# How does the front threshold of an InGaAs film respond to its back gate when the stack changes?

An n-channel transistor has a p-type InGaAs film of thickness $t$ = 10 nm, bonded on $t_2$ = 10 nm of alumina. Gate 2 lies below this alumina. Gate 1 lies above the film, on $t_1$ = 4 nm of alumina. The two gates are biased independently.

The model uses an assumed relative permittivity of 14 for the film and an assumed 9 for both alumina layers. The acceptor density is an assumed $N$ = 10¹⁷ cm$^{-3}$. All results below belong to this model.

**Question.** The back-gate voltage is raised by 0.500 V. By how much does the front threshold move, and how does that response change if, one at a time,

- **A.** the film is made half as thick;
- **B.** the back alumina is made twice as thick;
- **C.** the front alumina is made half as thick;
- **D.** electron traps are present at the back interface;
- **E.** the acceptor density is made five times as large;
- **F.** the same voltage step is applied where a hole layer covers the back surface?

## The coupling result

The channel is long, so the potential varies along the depth $x$ alone, from $x=0$ at the front surface to $x=t$ at the back surface. Gate voltages are referred to the grounded source. Front threshold is defined by a fixed front surface potential, that is, a fixed position of the conduction band edge relative to the source Fermi level. The potential $\varphi$ is measured from this value, so $\varphi(0)=0$ at threshold.

The mobile charge in the film is neglected at threshold. In the model this premise holds while $\varphi$ lies between $-W$ and 0, with an assumed $W$ = 0.6 V. Below $-W$ holes collect; above 0 the back surface has passed the electron criterion used at the front.

Write $\varepsilon_s$ and $\varepsilon_o$ for the absolute permittivities of film and alumina, and define capacitances per area

$$C_s=\frac{\varepsilon_s}{t},\qquad C_1=\frac{\varepsilon_o}{t_1},\qquad C_2=\frac{\varepsilon_o}{t_2}.$$

The depleted acceptors have a charge of magnitude $Q=qNt$ per area. Poisson's equation $\varphi''=qN/\varepsilon_s$, with $\varphi(0)=0$ and $\varphi(t)=\varphi_2$, gives

$$\varphi(x)=\varphi_2\frac{x}{t}+\frac{qN}{2\varepsilon_s}\,x(x-t).$$

Gauss's law at the two surfaces then reads

$$C_1(V_{t1}-V_{01})=-C_s\varphi_2+\frac{Q}{2},$$

$$C_2(V_{g2}-V_{02}-\varphi_2)=C_s\varphi_2+\frac{Q}{2}.$$

The constants $V_{01}$ and $V_{02}$ contain the work functions, the fixed interface charge and the choice of potential zero. With $U_2=V_{g2}-V_{02}$, the second equation gives

$$\varphi_2=\frac{C_2U_2-Q/2}{C_s+C_2}.$$

Inserting this in the first equation and differentiating yields

$$\frac{dV_{t1}}{dV_{g2}}=-\gamma,\qquad \gamma=\frac{C_sC_2}{C_1(C_s+C_2)}.$$

The minus sign means that a more positive back gate lowers the front threshold. It raises $\varphi_2$, which reduces the field that gate 1 must supply.

In terms of thicknesses, the same result is

$$\gamma=\frac{t_1/\varepsilon_o}{t/\varepsilon_s+t_2/\varepsilon_o}.$$

The numerator is the dielectric distance from gate 1 to the front surface. The denominator is the distance from gate 2 to that surface. It is useful to name the film's share of the denominator:

$$f=\frac{t/\varepsilon_s}{t/\varepsilon_s+t_2/\varepsilon_o}=\frac{C_2}{C_s+C_2}.$$

## Prediction by reasoning

In the original stack, film and back alumina are equally thick and the film has the larger permittivity. Hence $f$ is below 1/2. This one fact bounds several answers.

**A. Thinner film.** Gate 2 comes closer to the front surface, so the response grows. Halving $t$ removes the fraction $f/2$ of the denominator:

$$\frac{\gamma_A}{\gamma}=\frac{1}{1-f/2}.$$

With $f$ between 0 and 1/2, this factor lies between 1 and 4/3. The response grows by less than one third because the film makes up less than half of the dielectric distance from gate 2 to the front surface.

**B. Thicker back alumina.** Gate 2 moves away, so the response shrinks. Doubling $t_2$ adds the fraction $1-f$ to the denominator:

$$\frac{\gamma_B}{\gamma}=\frac{1}{2-f}.$$

This factor lies between 1/2 and 2/3.

**C. Thinner front alumina.** Gate 1 gains control over the front surface. A given change of the field at that surface now needs half the voltage across the front alumina. The response is therefore halved, whatever the value of $f$.

**D. Traps at the back interface.** Let the traps have a constant density $D_{it}$ per area and energy, and let their occupation follow the source Fermi level during the step. Raising $\varphi_2$ fills more of them with electrons. Relative to the charge at $\varphi_2=0$, which is included in $V_{02}$, they carry the charge $-C_{it}\varphi_2$, with $C_{it}=q^2D_{it}$ for $D_{it}$ per unit energy. The back equation becomes

$$C_2(U_2-\varphi_2)=C_s\varphi_2+\frac{Q}{2}+C_{it}\varphi_2,$$

and therefore

$$\gamma_D=\frac{C_sC_2}{C_1(C_s+C_2+C_{it})}.$$

Part of the field from gate 2 now ends on traps, so the response shrinks. For an assumed $D_{it}$ = 2 × 10¹² cm$^{-2}$ eV$^{-1}$, $C_{it}$ is below $C_2/2$. Since $C_s$ exceeds $C_2$, the ratio $C_{it}/(C_s+C_2)$ is below 1/4, and the response keeps more than 4/5 of its original size.

**E. More acceptors.** The acceptor charge is fixed while the back gate moves. It enters $V_{t1}$ as an additive term and drops out of the derivative, so the response to the back-gate step is unchanged. The threshold itself rises, because more negative charge must be balanced at the same front surface potential. At fixed $V_{g2}$, $V_{01}$ and $V_{02}$,

$$\Delta V_{t1}=\frac{\Delta Q}{C_1}\,\frac{2C_s+C_2}{2(C_s+C_2)}=\frac{\Delta Q}{C_1}\left(1-\frac f2\right).$$

Gate 1 thus balances more than three quarters of the added charge.

**F. Hole layer at the back.** Let holes be supplied freely, and let their layer be a thin sheet that holds $\varphi_2$ at $-W$. A change of $V_{g2}$ then changes the hole charge but leaves $\varphi_2$ fixed. The front equation contains $V_{g2}$ through $\varphi_2$ alone, so the response is zero. The formula for $\gamma$ doesn't apply here, because its premise of a depleted back surface is broken.

## Prediction by calculation

For A to E, the step runs from $U_2$ = −0.8 V to −0.3 V. First the premise must be checked. In the original stack, $\varphi_2$ moves from −0.317 V to −0.121 V, inside the allowed interval. The same check succeeds for each of the changes A to E. In all these cases $C_s\varphi_2+Q/2$ is negative at both ends of the step, so $\varphi'(t)<0$. Since $\varphi''>0$, the potential falls steadily from front to back, and the interior of the film also stays between $-W$ and 0.

The film's share is $f$ = 0.391, and the original coupling is $\gamma$ = 0.243. The back-gate step therefore moves the front threshold by

$$\Delta V_{t1}=-\gamma\,\Delta V_{g2},$$

which is −122 mV.

For F, the step has the same size but runs from $U_2$ = −2.2 V to −1.7 V. Setting $\varphi_2=-W$ in the back equation without holes gives the edge of the depleted range:

$$U_{2,\mathrm{edge}}=-W\,\frac{C_s+C_2}{C_2}+\frac{Q}{2C_2}.$$

This is −1.52 V. Both ends of the step in F lie below it, so the hole layer is present throughout.

| Change | Reasoned response | Coupling $\gamma$ | Relative to original | $\Delta V_{t1}$ in mV |
|---|---|---|---|---|
| Original stack | negative | 0.243 | 1 | −122 |
| A. Film 5 nm | stronger, factor below 4/3 | 0.303 | 1.24 | −151 |
| B. Back alumina 20 nm | weaker, factor 1/2 to 2/3 | 0.151 | 0.622 | −75.7 |
| C. Front alumina 2 nm | halved | 0.122 | 1/2 | −60.9 |
| D. Back interface traps | weaker, factor above 4/5 | 0.210 | 0.864 | −105 |
| E. Five times the acceptors | unchanged | 0.243 | 1 | −122 |
| F. Hole layer at the back | none | 0 | 0 | 0 |

Each calculated value has the predicted sign and lies within its predicted bounds.

Compared with the original stack, the thinner film of A gives a steeper fall of the front threshold with back-gate voltage, and the changed alumina layers of B and C give a gentler one. The plot shows $V_{t1}-V_{01}$ against $U_2$ for these four stacks, without interface traps and with $N$ = 10¹⁷ cm$^{-3}$ and $W$ = 0.6 V held fixed. Towards negative $U_2$ each curve becomes flat where the hole layer holds $\varphi_2$ at $-W$, which is the zero response of F.

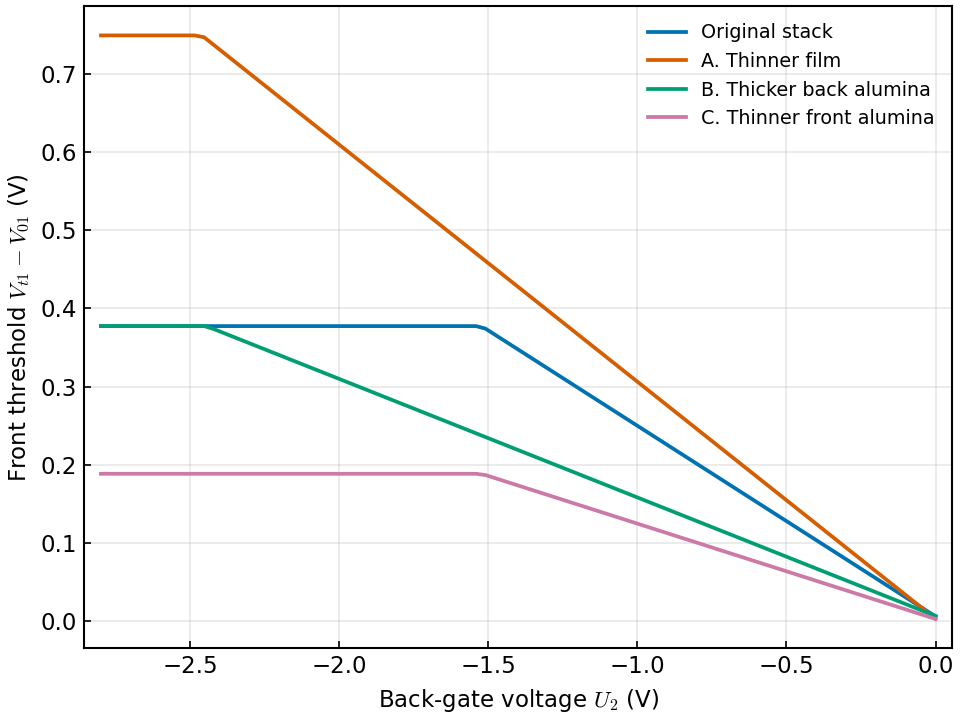

Change E has a second effect, which the table doesn't contain. At a fixed back-gate voltage, the larger acceptor density raises the front threshold by 25.9 mV. The curve of $V_{t1}$ against $V_{g2}$ moves upward and keeps its slope.

## Small changes of thickness

For small relative changes, the thickness form of $\gamma$ gives

$$\frac{d\gamma}{\gamma}=\frac{dt_1}{t_1}-f\,\frac{dt}{t}-(1-f)\,\frac{dt_2}{t_2}.$$

In the original stack, a small relative increase of the front alumina thickness raises $\gamma$ by the same relative amount. The same relative increase of the film thickness lowers $\gamma$ by 0.391 times that amount, and that of the back alumina thickness by 0.609 times.

The three coefficients add up to zero. If all three layers are scaled by one common factor, $\gamma$ therefore stays the same while $\varphi$ lies between $-W$ and 0 throughout the film.